## Critical thickness for uniform negative-capacitance stabilisation

### Stack, conventions and result

A ferroelectric layer of thickness $t_F$ and a linear dielectric layer of thickness $t_D$ and relative permittivity $\varepsilon_D$ lie in series between two metal electrodes. SI units are used. All fields point along the stack normal, which runs from the bottom to the top electrode, and are uniform within each layer. The electrodes are ideal metals with equal work functions, and the interface between the layers carries no free charge.

In the ferroelectric, $P$ denotes the polarisation that can become spontaneous. The remaining, linear response, including that of the vacuum, is collected in a background permittivity $\varepsilon_b$:

$$D=\varepsilon_0\varepsilon_bE_F+P .$$

In the dielectric, $D=\varepsilon_0\varepsilon_DE_D$. With no free charge at the interface, $D$ has the same value in both layers and equals the free charge per area on the bottom electrode. The voltage of the bottom electrode relative to the top one is $V=t_FE_F+t_DE_D$.

The Landau energy density is

$$f(P)=\frac a2P^2+\frac b4P^4+\frac g6P^6,\qquad a<0,\quad g>0,$$

where $b$ may have either sign. Equilibrium of $P$ in the field $E_F$ requires $E_F=f'(P)$, so that $E_F=aP$ to first order. If the quadratic term is written $a'P^2$ instead, then $a=2a'$ in all that follows.

The result concerns electrodes held at $V=0$. The uniform state $P=0$ is linearly stable against uniform deviations if and only if

$$\boxed{\,t_F<t_c,\qquad t_c=\frac{t_D}{\varepsilon_D}\left(\frac1{\varepsilon_0|a|}-\varepsilon_b\right)}$$

For $t_F>t_c$ the state is unstable and the layer polarises spontaneously. If the bracket is zero or negative, no positive thickness $t_F$ gives a stable state.

### First derivation: minimum of the free energy

**Energy of the stack.** At fixed $P$, the field energy density stored in the background is

$$\int E_F\,dD=\frac{(D-P)^2}{2\varepsilon_0\varepsilon_b}.$$

The dielectric stores $D^2/(2\varepsilon_0\varepsilon_D)$ per volume. The free energy per area is therefore

$$U(P,D)=t_F\left[f(P)+\frac{(D-P)^2}{2\varepsilon_0\varepsilon_b}\right]+\frac{t_DD^2}{2\varepsilon_0\varepsilon_D}.$$

A source at voltage $V$ does work $V\,dD$ per area. At $V=0$ this work vanishes, while charge can still pass between the electrodes. Stable equilibrium at constant temperature is then a minimum of $U$ with respect to both $P$ and $D$.

**Elimination of the charge.** Setting $\partial U/\partial D=0$ gives

$$\frac{t_F(D-P)}{\varepsilon_0\varepsilon_b}+\frac{t_DD}{\varepsilon_0\varepsilon_D}=0
\quad\Longrightarrow\quad
D=\frac{\varepsilon_Dt_F}{\varepsilon_Dt_F+\varepsilon_bt_D}\,P .$$

Since $\partial^2U/\partial D^2>0$, this is the unique minimum over $D$ at given $P$. It also gives

$$D-P=-\frac{\varepsilon_bt_D}{\varepsilon_Dt_F+\varepsilon_bt_D}\,P .$$

The two field terms of $U$ then add up to

$$\frac{P^2}{2\varepsilon_0}\,
\frac{t_F\varepsilon_bt_D^2+t_D\varepsilon_Dt_F^2}{(\varepsilon_Dt_F+\varepsilon_bt_D)^2}
=\frac{P^2}{2\varepsilon_0}\,\frac{t_Ft_D}{\varepsilon_Dt_F+\varepsilon_bt_D}.$$

Division of the whole energy by $t_F$ leaves an energy density that depends on $P$ alone:

$$w(P)=\frac A2P^2+\frac b4P^4+\frac g6P^6,\qquad
A=a+\kappa,\qquad
\kappa=\frac{t_D}{\varepsilon_0(\varepsilon_Dt_F+\varepsilon_bt_D)}.$$

The positive term $\kappa$ is the cost of the depolarising field.

**Sign of the curvature.** The curvature of $w$ at $P=0$ is $A$. With $a=-|a|$, the condition $A>0$ reads

$$\frac{t_D}{\varepsilon_0(\varepsilon_Dt_F+\varepsilon_bt_D)}>|a|
\quad\Longleftrightarrow\quad
\varepsilon_Dt_F+\varepsilon_bt_D<\frac{t_D}{\varepsilon_0|a|}.$$

Solving for $t_F$ gives $t_F<t_c$.

**Beyond the critical thickness.** For $t_F>t_c$, $A<0$ and $w$ decreases as $P$ departs from zero. The term with $g>0$ makes $w$ rise at large $|P|$, so minima exist at $P=\pm P_s\neq0$. The condition $w'(P)=0$ with $P\neq0$ is $A+bP^2+gP^4=0$. Its single positive solution for $P^2$ is

$$P_s^2=\frac{-b+\sqrt{b^2-4gA}}{2g}.$$

At $t_F=t_c$ the curvature vanishes, and the higher terms decide whether $P=0$ is a minimum.

### Second derivation: growth or decay of a small deviation

**Equations of motion.** The second route follows polarisation and electrode charge in time, without an energy for the stack. The polarisation relaxes by the Landau–Khalatnikov law with a coefficient $\rho>0$:

$$\rho\,\dot P=E_F-f'(P).$$

The electrodes are joined by a lead of resistance times area $r>0$. The voltages around the closed circuit add up to zero:

$$r\,\dot D+t_FE_F+t_DE_D=0 .$$

The fields follow from the constitutive relations, $E_F=(D-P)/(\varepsilon_0\varepsilon_b)$ and $E_D=D/(\varepsilon_0\varepsilon_D)$. Near $P=D=0$, $f'(P)$ is replaced by $aP$. With

$$\alpha=\frac{t_F}{\varepsilon_0\varepsilon_b},\qquad \beta=\frac{t_D}{\varepsilon_0\varepsilon_D},$$

the linear equations are

$$\frac{d}{dt}\begin{pmatrix}P\\D\end{pmatrix}=M\begin{pmatrix}P\\D\end{pmatrix},\qquad
M=\begin{pmatrix}
-\dfrac1\rho\left(a+\dfrac1{\varepsilon_0\varepsilon_b}\right)&\dfrac1{\rho\varepsilon_0\varepsilon_b}\\
\dfrac{\alpha}{r}&-\dfrac{\alpha+\beta}{r}
\end{pmatrix}.$$

**Determinant.** The growth rates $\lambda$ are the eigenvalues of $M$. For a real two-by-two matrix, both have negative real parts if and only if $\det M>0$ and $\operatorname{tr}M<0$. The determinant is

$$\det M=\frac1{\rho r}\left[\left(a+\frac1{\varepsilon_0\varepsilon_b}\right)(\alpha+\beta)-\frac{\alpha}{\varepsilon_0\varepsilon_b}\right]
=\frac1{\rho r}\left[a(\alpha+\beta)+\frac{\beta}{\varepsilon_0\varepsilon_b}\right].$$

Inserting $\alpha$ and $\beta$ gives

$$\det M=\frac{1}{\rho r\,\varepsilon_0\varepsilon_b\varepsilon_D}
\left[\frac{t_D}{\varepsilon_0}-|a|\,(\varepsilon_Dt_F+\varepsilon_bt_D)\right].$$

Thus $\det M>0$ is equivalent to $|a|(\varepsilon_Dt_F+\varepsilon_bt_D)<t_D/\varepsilon_0$, which is $t_F<t_c$.

**Trace.** The trace is

$$\operatorname{tr}M=-\frac1\rho\left(\frac1{\varepsilon_0\varepsilon_b}-|a|\right)-\frac{\alpha+\beta}{r}.$$

When $\det M>0$, the preceding inequality implies $|a|\varepsilon_bt_D<t_D/\varepsilon_0$, hence $|a|<1/(\varepsilon_0\varepsilon_b)$. Both contributions to the trace are then negative. The condition $t_F<t_c$ is therefore sufficient as well as necessary for the decay of every small uniform deviation.

**Instability.** For $t_F>t_c$, $\det M<0$. The two eigenvalues are real and of opposite sign, so one deviation grows exponentially. The second row of the eigenvalue equation gives, for this growing deviation,

$$D=\frac{\alpha}{r\lambda+\alpha+\beta}\,P .$$

Its polarisation is nonzero, and the electrode charge has the sign of $P$. The coefficients $\rho$ and $r$ affect the growth rate, but they drop out of the threshold.

**Polar stationary states.** Setting $\dot D=0$ in the circuit equation gives $D=\alpha P/(\alpha+\beta)$. The field in the ferroelectric is then

$$E_F=-\frac{\beta}{\varepsilon_0\varepsilon_b(\alpha+\beta)}P
=-\frac{t_D}{\varepsilon_0(\varepsilon_Dt_F+\varepsilon_bt_D)}P=-\kappa P .$$

With $\dot P=0$, a nonzero polarisation obeys $a+\kappa+bP^2+gP^4=0$. For $t_F>t_c$, $a+\kappa<0$ and the solutions are $\pm P_s$, with $P_s^2=[-b+\sqrt{b^2-4g(a+\kappa)}]/(2g)$.

Linearisation about these states replaces $a$ in $M$ by $f''(P_s)$. The determinant becomes $(\alpha+\beta)[f''(P_s)+\kappa]/(\rho r)$, and the stationary condition gives

$$f''(P_s)+\kappa=2P_s^2\sqrt{b^2-4g(a+\kappa)}>0 .$$

Since $\kappa<1/(\varepsilon_0\varepsilon_b)$, the trace is negative too. Both polarised states are linearly stable.

### What each route assumes

Both routes use the constitutive relations, the coefficient $a<0$ at a fixed temperature, ideal electrodes, zero applied voltage and uniform layers.

The first route further assumes thermodynamic equilibrium at constant temperature, a free energy that is the sum of the layer energies, and free exchange of charge between the electrodes. It needs no kinetic coefficient. The sign of the quadratic term fixes the threshold, and $g>0$ guarantees a polarised minimum beyond it.

The second route assumes first-order relaxation of $P$ with $\rho>0$, an ohmic lead with $r>0$, and instantaneous response of the background and of the dielectric. It needs no minimum principle. Its threshold follows from the linear equations alone, while $b$ and $g$ enter through the polarised states.

Neither route tests deviations that vary within the plane or across the ferroelectric. Linear stability against all deviations includes linear stability against uniform ones, so $t_F<t_c$ is necessary for the full set, while for the uniform set it is both necessary and sufficient.

The electrical boundary condition is essential. If the electrodes are isolated with $D=0$, the energy density is $f(P)+P^2/(2\varepsilon_0\varepsilon_b)$. Its curvature $a+1/(\varepsilon_0\varepsilon_b)$ contains no thickness, and $t_c$ then plays no part.

### Capacitance of the stabilised state

In the linear range about $P=0$, $P=E_F/a$. The ferroelectric therefore has the relative permittivity

$$\varepsilon_F=\varepsilon_b+\frac1{\varepsilon_0a}=-\left(\frac1{\varepsilon_0|a|}-\varepsilon_b\right).$$

It is negative exactly when $t_c>0$, and then $t_c=t_D|\varepsilon_F|/\varepsilon_D$. The static capacitance per area, $C=dD/dV$, obeys

$$\frac1C=\frac{t_D}{\varepsilon_0\varepsilon_D}+\frac{t_F}{\varepsilon_0\varepsilon_F}
=\frac{t_D}{\varepsilon_0\varepsilon_D}\left(1-\frac{t_F}{t_c}\right).$$

With $C_D=\varepsilon_0\varepsilon_D/t_D$ for the dielectric alone,

$$\frac C{C_D}=\frac1{1-t_F/t_c}.$$

For $0<t_F<t_c$ the stack has a larger capacitance than its dielectric layer alone. The ratio diverges as $t_F$ approaches $t_c$ from below.

### Local and global stability near a first-order transition

For $b<0$, a locally stable state $P=0$ can coexist with a deeper polarised minimum. Completing the square gives

$$w=P^2\left[\frac g6\left(P^2-\frac{3|b|}{4g}\right)^2+\frac12\left(A-\frac{3b^2}{16g}\right)\right].$$

Hence $P=0$ is the unique global minimum if and only if $A>3b^2/(16g)$. For $0<A<3b^2/(16g)$ it is metastable.

Let $a=(T-T_0)/(\varepsilon_0\Theta)$, with Curie constant $\Theta$ and with $b$ and $g$ independent of temperature. For the short-circuited ferroelectric without a dielectric, $\kappa=0$. Its polar and nonpolar minima are equally deep at the transition temperature

$$T_{tr}=T_0+\frac{3\varepsilon_0\Theta b^2}{16g}.$$

For $T<T_0$, the global condition is $\kappa>|a|+3b^2/(16g)=(T_{tr}-T)/(\varepsilon_0\Theta)$. It has the same form as the local one and gives

$$t_F<t_g=\frac{t_D}{\varepsilon_D}\left(\frac{\Theta}{T_{tr}-T}-\varepsilon_b\right),\qquad
t_c=\frac{t_D}{\varepsilon_D}\left(\frac{\Theta}{T_0-T}-\varepsilon_b\right).$$

Since $T_{tr}>T_0$, $t_g<t_c$.

### A model ferroelectric on SrTiO₃

Consider a model perovskite ferroelectric at 300 K, close to its transition. Its assumed parameters are $T_0=$ 320 K, $T_{tr}=$ 330 K and $\Theta=$ 1.5 × 10⁵ K. Its background permittivity is assumed equal to the mean high-frequency dielectric constant of tetragonal BaTiO₃, 5.75 (compiled value, He 2017). The dielectric is 2 nm thick and is assigned the room-temperature static dielectric constant of SrTiO₃, 310 (compiled value, Hong 2013).

These inputs give $a=$ −1.51 × 10⁷ V m/C and $\varepsilon_F=$ −7494. The critical thickness for local stability is $t_c=$ 48.4 nm, and the limit for global stability is $t_g=$ 32.2 nm. The background term lowers $t_c$ by 0.077 percent relative to $\varepsilon_b=0$.

The dimensionless curvature $\varepsilon_0A$ must exceed zero for local stability and 6.67 × 10⁻⁵ for global stability. Three thicknesses show the three cases:

| $t_F$ (nm) | $\varepsilon_0A$ | $C/C_D$ at $P=0$ | Uniform state $P=0$ |
|---:|---:|---:|:---|
| 20 | 1.89 × 10⁻⁴ | 1.71 | global minimum |
| 40 | 2.78 × 10⁻⁵ | 5.79 | metastable |
| 60 | −2.59 × 10⁻⁵ | – | unstable |

In this model, increasing the thickness from 40 nm to 60 nm at zero voltage removes the local minimum at $P=0$, and the layer polarises.

Temperature $T$ is varied in the plot of $t_c$ and $t_g$, while the dielectric thickness of 2 nm and the other parameters of the model are held fixed. Both limits rise with temperature, and the metastable range between them widens. The three thicknesses of the table, marked at 300 K, lie below $t_g$, between the two limits and above $t_c$.

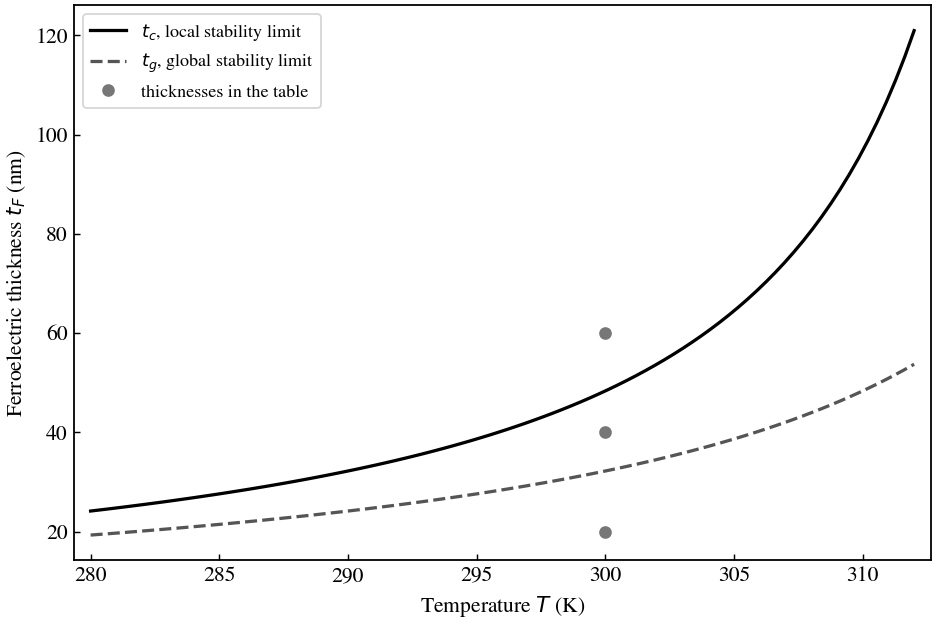

